Unity-gain points and the sum of the noise margins

Logic levels and margins

Consider a chain of identical static inverters supplied at VDD. The static transfer curve y = f(x) gives the output voltage y for an input voltage x between 0 and VDD. The premises on f are that it is continuously differentiable and never rises with x.

Two input levels are chosen, VIL ≤ VIH. An input at or below VIL counts as low, and an input at or above VIH counts as high. The output levels are read from the same curve:

VOH = f(VIL),  VOL = f(VIH).  (1)

Since f never rises, every low input gives an output of at least VOH, and every high input gives an output of at most VOL.

Let a disturbance of size n ≥ 0 act between one output and the next input. A high output is lowered to VOH − n in the worst case. The next stage still reads it as high if VOH − n ≥ VIH. A low output is raised to VOL + n in the worst case, and it is still read as low if VOL + n ≤ VIL. The largest tolerated disturbances are the noise margins

NMH = VOH − VIH,  NML = VIL − VOL.  (2)

A negative value means that the corresponding level is misread in the worst case even without a disturbance.

The sum as a difference of one function

Insert (1) into (2) and add:

S = NML + NMH = VIL − f(VIH) + f(VIL) − VIH.

Collect the terms that belong to each input level. With

g(x) = x + f(x)  (3)

the sum becomes

S(VIL, VIH) = g(VIL) − g(VIH).  (4)

The two levels are thus separated: one term depends on VIL alone, the other on VIH alone.

Stationary points

The partial derivatives of (4) are

∂S/∂VIL = 1 + f′(VIL),  ∂S/∂VIH = −[1 + f′(VIH)].  (5)

At an interior point with VIL < VIH both levels can be varied independently, so S is stationary there exactly when

f′(VIL) = −1 and f′(VIH) = −1.  (6)

Both levels are then unity-gain points, where the magnitude of the small-signal gain f′ is 1. Condition (6) does not by itself distinguish a maximum from a minimum or a saddle. That takes a premise about the shape of the curve.

The maximum for one high-gain region

Let the curve have a single region in which the gain magnitude exceeds 1. That is, there are voltages a and b with 0 < a < b < VDD such that

f′ > −1 for 0 ≤ x < a,
f′ < −1 for a < x < b,
f′ > −1 for b < x ≤ VDD.  (7)

By continuity f′(a) = f′(b) = −1. Because g′ = 1 + f′, the function g rises strictly on [0, a], falls strictly on [a, b] and rises strictly on [b, VDD]. Every pair with VIL ≤ VIH belongs to one of three cases.

Case 1: VIH < a. Both levels lie where g rises, so g(VIL) ≤ g(VIH) and S ≤ 0.

Case 2: VIL > b. Again both levels lie where g rises, and S ≤ 0.

Case 3: VIL ≤ b and VIH ≥ a. On [0, b] the largest value of g is g(a), reached at a alone. On [a, VDD] the smallest value of g is g(b), reached at b alone. Hence S ≤ g(a) − g(b), with equality for VIL = a and VIH = b and for no other pair.

Since g falls strictly from a to b, the bound g(a) − g(b) is positive and exceeds every value found in cases 1 and 2. Therefore

S_max = g(a) − g(b), reached at VIL = a, VIH = b and nowhere else with VIL ≤ VIH.  (8)

This is a global maximum over all ordered pairs. If both margins are positive at this pair, it is also the maximum among the pairs for which both margins are positive, because those pairs form a subset that contains it.

The maximum can be written as an integral of g′ = 1 + f′:

S_max = −∫ₐᵇ g′(x) dx = ∫ₐᵇ [−f′(x) − 1] dx.  (9)

The largest sum of the margins is the gain magnitude in excess of 1, integrated over the high-gain region.

Transfer curve of a depletion-load inverter

The theorem is now applied to an NMOS inverter. The driver is an enhancement transistor with grounded source, gate at x and drain at y. The load is a depletion transistor with drain at VDD and with gate and source joined to the output. The next stage draws no static current, so the two drain currents are equal.

Both transistors follow the square law without channel-length modulation. For an overdrive u ≥ 0 (gate-source voltage minus threshold) and a drain-source voltage V ≥ 0,

I = (β/2) [u² − max(u − V, 0)²],  (10)

and I = 0 for u < 0. For V ≥ u this is the saturation current βu²/2. For V < u it is the triode current β(2uV − V²)/2.

The driver has the constant threshold VT, so its overdrive is w = x − VT. The gate-source voltage of the load is zero, so its overdrive is the magnitude D of its negative threshold. The body is grounded while the source of the load follows the output. This body effect is modelled as linear:

D(y) = D0 − κy,  0 < κ < 1/2.  (11)

Define r = β_driver/β_load, the load voltage v = VDD − y, and

D1 = D0 − κVDD > 0,  m = 1 − 2κ > 0.

Let J be the load current divided by β_load/2. The load is in triode operation when v < D. By (11) this means y > yA, with

yA = (VDD − D0)/(1 − κ).

In that range D = D1 + κv, and therefore

J = 2(D1 + κv)v − v² = 2D1v − mv².  (12)

For y ≤ yA the load is saturated and J = (D0 − κy)².

The driver passes from saturation to triode operation at w = y, where the current balance reads ry² = J. With a saturated load this gives √r·y = D0 − κy, hence

yB = D0/(√r + κ).

The further premises are yB < yA and κ < √r. Going down from y = VDD, the curve then has three parts.

Part I, yA ≤ y ≤ VDD. The driver is saturated and the load is in triode operation:

w = √(J/r), with J from (12).  (13)

Part II, yB ≤ y ≤ yA. Both transistors are saturated, and rw² = (D0 − κy)² gives

w = (D0 − κy)/√r.  (14)

Part III, 0 < y ≤ yB. The driver is in triode operation and the load is saturated, so r(2wy − y²) = (D0 − κy)². Solving for w,

w = (D0 − κy)²/(2ry) + y/2.  (15)

For x ≤ VT the driver carries no current, which requires J = 0 and y = VDD.

The inverter has one high-gain region

Since x = VT + w, the gain magnitude is 1/|dw/dy|. The three parts are examined in turn.

In part I, dw/dy = −dw/dv. Put s = D1 − mv, which is half of dJ/dv. Then

dw/dv = s/√(rJ).  (16)

The part ends at v = D1/(1 − κ), where s = κv > 0. Throughout the part s is positive and falls with v, while J rises with v. The slope (16) therefore falls strictly from infinity at v = 0. At the end of the part J = v² and s = κv, so the slope there is κ/√r. As y falls from VDD to yA, the gain magnitude rises strictly from 0 to √r/κ.

In part II, (14) gives dw/dy = −κ/√r. The gain magnitude keeps the constant value √r/κ, which exceeds 1 because κ < √r.

In part III, differentiation of (15) gives

dw/dy = −D0²/(2ry²) + (r + κ²)/(2r).  (17)

At yB this equals −κ/√r, so the slope is continuous. As y falls towards 0, the right side falls strictly without bound. The gain magnitude therefore falls strictly from √r/κ towards 0.

The slope also joins continuously at x = VT, where it is 0 on both sides. Since dw/dy is negative in all three parts, each input above VT has one output, and f is continuously differentiable. The gain magnitude passes through 1 once on its way up, in part I, and once on its way down, in part III. If the second crossing lies below x = VDD, all conditions in (7) hold, and the maximum (8) applies.

The levels in closed form

For the lower input level, set (16) equal to 1, which gives s² = rJ. From (12) and the definition of s,

mJ = 2mD1v − m²v² = D1² − s².

Hence ms² = r(D1² − s²), and the positive solution is s = D1√(r/(r + m)). With v = (D1 − s)/m and w = √(J/r) = s/r,

VIL = VT + D1/√(r(r + m)),
VOH = VDD − (D1/m)[1 − √(r/(r + m))].  (18)

For the upper input level, set (17) equal to −1. Multiplication by 2r gives D0²/y² = 3r + κ². Put q = √(3r + κ²). Then y = D0/q, and (15) yields

VOL = D0/q,
VIH = VT + (D0/r)[(2r + κ²)/q − κ].  (19)

The sum follows from (8). Adding the two levels in (18) gives

g(VIL) = VT + VDD + (D1/m)[√(1 + m/r) − 1].

Adding the two levels in (19), with (3r + κ²)/q = q, gives

g(VIH) = VT + (D0/r)(q − κ).

Their difference is

S_max = VDD + (D1/m)[√(1 + m/r) − 1] − (D0/r)[√(3r + κ²) − κ].  (20)

The driver threshold VT has cancelled. As long as the premises hold, a change of VT moves both input levels by the same amount and leaves the output levels unchanged. It transfers margin between the low and the high state without changing the sum.

Numerical illustration

Take a model inverter at VDD = 5 V with the assumed parameters VT = 1 V, D0 = 3 V, κ = 0.1 and r = 4. The results belong to this model. Differences are taken before rounding.

The derived parameters are D1 = 2.50 V and m = 0.800. The load leaves triode operation at yA = 2.222 V and the driver enters it at yB = 1.429 V, so yB < yA as required. The largest gain magnitude is √r/κ = 20.

Equations (18) and (19) give

VIL = 1.571 V,  VOH = 4.728 V,
VIH = 2.658 V,  VOL = 0.866 V.

VIH lies below VDD, so the curve satisfies (7). The margins are

NML = VIL − VOL = 0.705 V,
NMH = VOH − VIH = 2.069 V,
S_max = 2.774 V.

Both margins are positive, and (20) gives the same sum.

To see the maximum at work, raise VIL by 0.2 V and keep VIH fixed. The point stays in part I. Solving rw² = 2D1v − mv² for the smaller root v gives

f(x) = VDD − [D1 − √(D1² − mr(x − VT)²)]/m.

The new high output level is VOH = 4.482 V. The margins become NML = 0.905 V and NMH = 1.824 V, with the sum 2.728 V. The low margin has gained 0.2 V, the high margin has lost 0.246 V, and the sum has fallen by 0.046 V. The smaller of the two margins has nevertheless grown. In this inverter the unity-gain points maximise the sum of the margins, but they do not maximise the smaller margin.

How do the two margins and their sum change when VIL alone is moved? The plot shows them with VIH fixed at its unity-gain value of 2.658 V, for VDD = 5 V, VT = 1 V, D0 = 3 V, κ = 0.1 and r = 4. The sum peaks at the unity-gain point, while the smaller margin keeps growing up to the crossing of NML and NMH at a higher VIL.

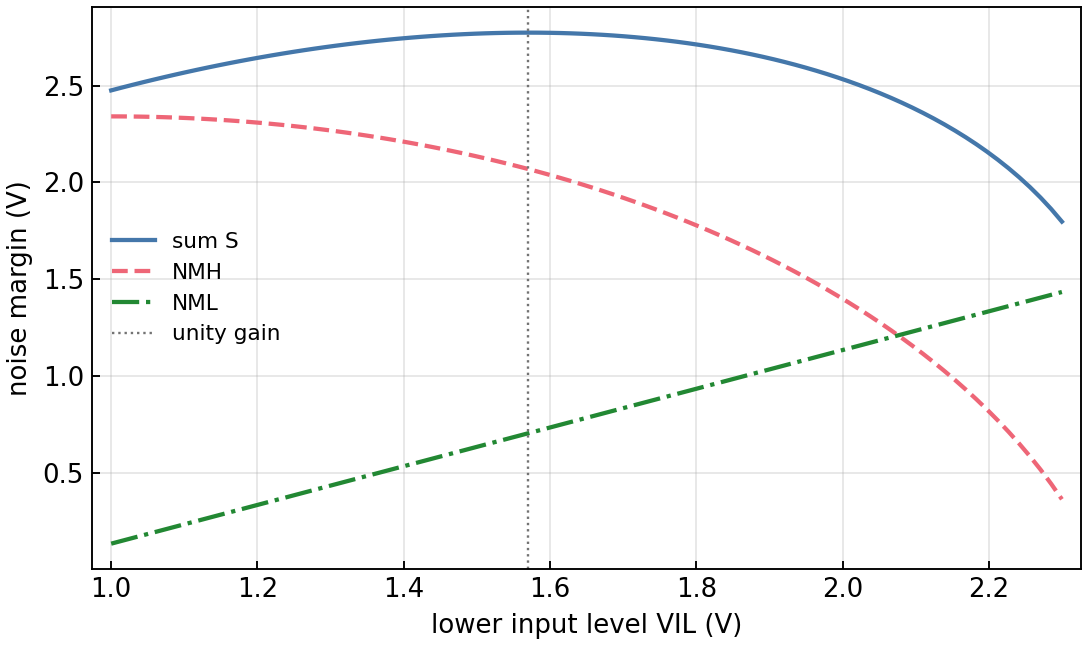

